# Pressure shifts of K-edge features: solution key

## Question (15 marks)

Two 13-site model clusters have the shape of an fcc site with its twelve nearest neighbours at distance $R$. They are labelled Cu and Ni because each takes the elastic strain of that metal under a hydrostatic pressure of 1 GPa. Both have an assumed distance $R$ = 2.5 Å before compression. Energies are one-electron energies, $V_0$ is the interstitial zero of kinetic energy, and

$$E-V_0=\frac{\hbar^2k^2}{2m}.$$

The separation between $V_0$ and the 1s core level is assumed not to change with pressure, so a shift of a final-state energy is also the shift of its absorption feature.

**(a)** In potential A, all phase shifts are assumed constant near a scattering resonance whose real energy $E_r$ lies an assumed 20 eV above $V_0$. Find its shift. (6 marks)

**(b)** In potential B, every site scatters s waves only, with a scattering length $a>0$ assumed independent of energy and pressure. An empty bound level of odd symmetry gives a pre-edge peak at energy $E_b$, an assumed $B$ = 5 eV below $V_0$. Find its shift. (9 marks)

Elastic constants, room temperature, compiled values listed by D. N. Blaschke:

| Metal | $C_{11}$ (GPa) | $C_{12}$ (GPa) |
|---|---|---|
| Cu | 168.3 | 121.2 |
| Ni | 248.1 | 154.9 |

## Strain, needed in both parts (2 of the marks for part a)

In a cubic crystal under hydrostatic pressure the three normal strains are equal. Linear elasticity gives $-P=(C_{11}+2C_{12})\,\varepsilon$, hence

$$\varepsilon=\frac{dR}{R}=-\frac{P}{C_{11}+2C_{12}} .$$

The strain is −0.243 % for Cu and −0.179 % for Ni. All distances in a cluster change by the same factor, so its shape is preserved.

## Part (a): the scattering resonance (4 marks)

With outgoing waves and the factor $2m/\hbar^2$ taken out, the convention is

$$t_l^{-1}=-k(\cot\delta_l-i).$$

Elements of $G_0$ between different sites are $k$ times combinations of the spherical Hankel functions $h_l^{(1)}(kR_{ij})$, with coefficients that depend on directions alone. Elements of $G_0$ on the same site are zero. For constant phase shifts and fixed shape, therefore,

$$t^{-1}-G_0=k\,N(kR),$$

where $N$ depends on $k$ and $R$ through their product alone. A root with $k\neq0$ requires $\det N(x)=0$, whose solutions $x=kR$ are pure numbers. A resonance has complex $x$, and its real energy obeys

$$E_r-V_0=\frac{\hbar^2\,\mathrm{Re}(x^2)}{2mR^2}.$$

Thus $(E_r-V_0)R^2$ is constant, which is the Natoli rule. With $V_0$ fixed,

$$dE_r=-2(E_r-V_0)\frac{dR}{R}.$$

The resonance shifts by 97.4 meV in the Cu model and by 71.7 meV in the Ni model. Compression moves it up.

## Part (b): a wrong attempt

**This attempt is wrong. It applies the rule of part (a) to a bound level.**

> The pre-edge peak is also a root of $\det(t^{-1}-G_0)=0$.
>
> Below $V_0$ the wave number is $k=i\kappa$, with $B=\hbar^2\kappa^2/2m$.
>
> The roots lie at constant $kR$, so $\kappa R$ is constant.
>
> Hence $(E_b-V_0)R^2$ is constant, and
> $$dE_b=-2(E_b-V_0)\frac{dR}{R}=2B\,\varepsilon .$$
>
> The peak shifts by −24.3 meV in the Cu model and by −17.9 meV in the Ni model.

**Wrong answer; the mended values follow below.**

### The symptom (2 marks)

Let the sites move apart. The attempt says that $B$ falls as $R^{-2}$. At twice the original distance it would be 1.25 eV, and at infinite distance the level would have risen to $V_0$.

An isolated site contradicts this. For s waves, $k\cot\delta_0=-1/a$, so

$$t_0^{-1}=\frac1a+ik .$$

At $k=i\kappa$ this vanishes for $\kappa=1/a$. An isolated site therefore keeps a bound level at depth $\hbar^2/(2ma^2)$, which does not tend to zero.

### The faulty line (1 mark)

The faulty line is "The roots lie at constant $kR$". It was derived for constant phase shifts. In potential B,

$$\cot\delta_0=-\frac{1}{ka},$$

which becomes $i/(\kappa a)$ at the bound level. It changes with $\kappa$, because the fixed length $a$ belongs to the site and does not shrink with the cluster.

### Mended derivation (5 marks)

**Step 1: the odd combination.** Let $\mathbf n_j$ be the unit vector from the centre to neighbour $j$. Take source amplitudes proportional to $n_{jz}$ on the twelve neighbours and zero at the centre. The waves from opposite neighbours cancel at the centre, so the central s scatterer stays unexcited.

Seen from one neighbour, the other eleven are distributed as follows:

| Number | Distance | $\mathbf n_i\cdot\mathbf n_j$ |
|---|---|---|
| 4 | $R$ | $1/2$ |
| 2 | $\sqrt2\,R$ | 0 |
| 4 | $\sqrt3\,R$ | $-1/2$ |
| 1 | $2R$ | $-1$ |

The odd combination is an eigenvector of the matrix with elements $e^{-\kappa d_{ij}}/d_{ij}$ for $i\neq j$ and zero diagonal. Weighting each distance with its number and cosine gives the eigenvalue

$$\lambda=\frac{2e^{-\kappa R}}{R}-\frac{2e^{-\sqrt3\kappa R}}{\sqrt3R}-\frac{e^{-2\kappa R}}{2R}.$$

Near the centre the orbital is

$$\psi\simeq 4(1+\kappa R)\,\frac{e^{-\kappa R}}{R^2}\,z .$$

It has p character there, so the dipole operator along $z$ connects it with the 1s orbital of the central atom.

**Step 2: the bound-state condition.** At $k=i\kappa$ the s element of $G_0$ between two sites is $-e^{-\kappa d}/d$. The determinant vanishes in the odd symmetry when $1/a-\kappa+\lambda=0$. With $x=\kappa R$ now real, multiplication by $R$ gives

$$x-\frac{R}{a}=F(x),\qquad F(x)=2e^{-x}-\frac{2}{\sqrt3}e^{-\sqrt3x}-\frac12e^{-2x}.$$

The derivative is

$$F'(x)=-2e^{-x}+2e^{-\sqrt3x}+e^{-2x}.$$

For $x>0$ the first two terms sum to a negative number and the third is below 1, so $F'<1$. Hence $x-F(x)$ rises steadily, from the negative value $-F(0)$ without bound, and there is one positive root.

The condition also shows what the wrong attempt implied. Constant $x$ requires constant $R/a$: the scattering length would have to shrink in proportion to $R$.

**Step 3: the shift.** Differentiate at fixed $a$:

$$(1-F')\,dx=\frac{dR}{a}=(x-F)\frac{dR}{R}.$$

Since $d\kappa/\kappa=dx/x-dR/R$,

$$\frac{d\kappa}{\kappa}=-g\,\frac{dR}{R},\qquad g=\frac{F-xF'}{x(1-F')} .$$

With $E_b-V_0=-\hbar^2\kappa^2/2m$, the result to first order in the strain is

$$\boxed{dE_b=-2g\,(E_b-V_0)\frac{dR}{R}=2gB\,\varepsilon}$$

The wrong attempt amounts to setting $g=1$.

**Step 4: numbers.** The assumed depth and distance give $x$ = 2.86 and $g$ = 0.121. The bound-state condition then fixes $a$ = 0.906 Å.

The pre-edge peak shifts by −2.96 meV in the Cu model and by −2.18 meV in the Ni model.

**Check of the symptom.** An isolated site with this $a$ has its level 4.64 eV below $V_0$. Solving the condition at twice the original distance gives a depth of 4.66 eV, in place of the 1.25 eV of the wrong attempt.

$R$ is varied in the plot of the bound level's depth below $V_0$, with $a$ held at 0.906 Å in the mended condition and $\kappa R$ held constant in the wrong attempt. The two curves cross at the assumed distance of 2.5 Å, where both give the depth 5 eV. As the sites move apart, the mended depth levels off at the isolated-site value, while that of the wrong attempt falls far below it.

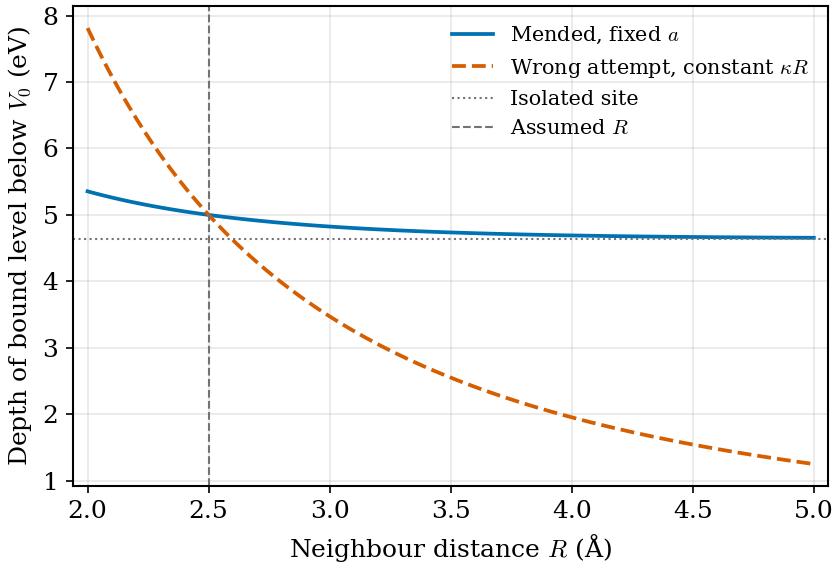

**Check of the derivative.** Solving the condition again at the compressed Cu distance, without linearisation, gives a shift of −2.97 meV.

## Size of the error (1 mark)

The error, wrong minus mended, is

$$\Delta=2(1-g)B\,\varepsilon .$$

| Quantity | Cu model (meV) | Ni model (meV) | Cu minus Ni (meV) |
|---|---|---|---|
| Wrong pre-edge shift | −24.3 | −17.9 | −6.42 |
| Mended pre-edge shift | −2.96 | −2.18 | −0.781 |
| Error | −21.4 | −15.7 | −5.64 |

The attempt overstates each shift, and the contrast between the two models, by the factor $1/g$ = 8.23. The factor is common to both because they share $R$ and $B$; their shifts differ through the elastic constants.

The slip also spoils the inverse use of the peak. A true strain $\varepsilon$ produces the shift $2gB\varepsilon$. Reading that shift with the Natoli rule returns an apparent strain $g\varepsilon$. For the Cu model this is −0.0296 % instead of −0.243 %.

These energy shifts belong to the model clusters with their assumed $R$, $B$ and $E_r-V_0$. The rule of part (a) rests on constant phase shifts, uniform scaling of all distances and fixed $V_0$. The bound level of part (b) violates the first of these premises.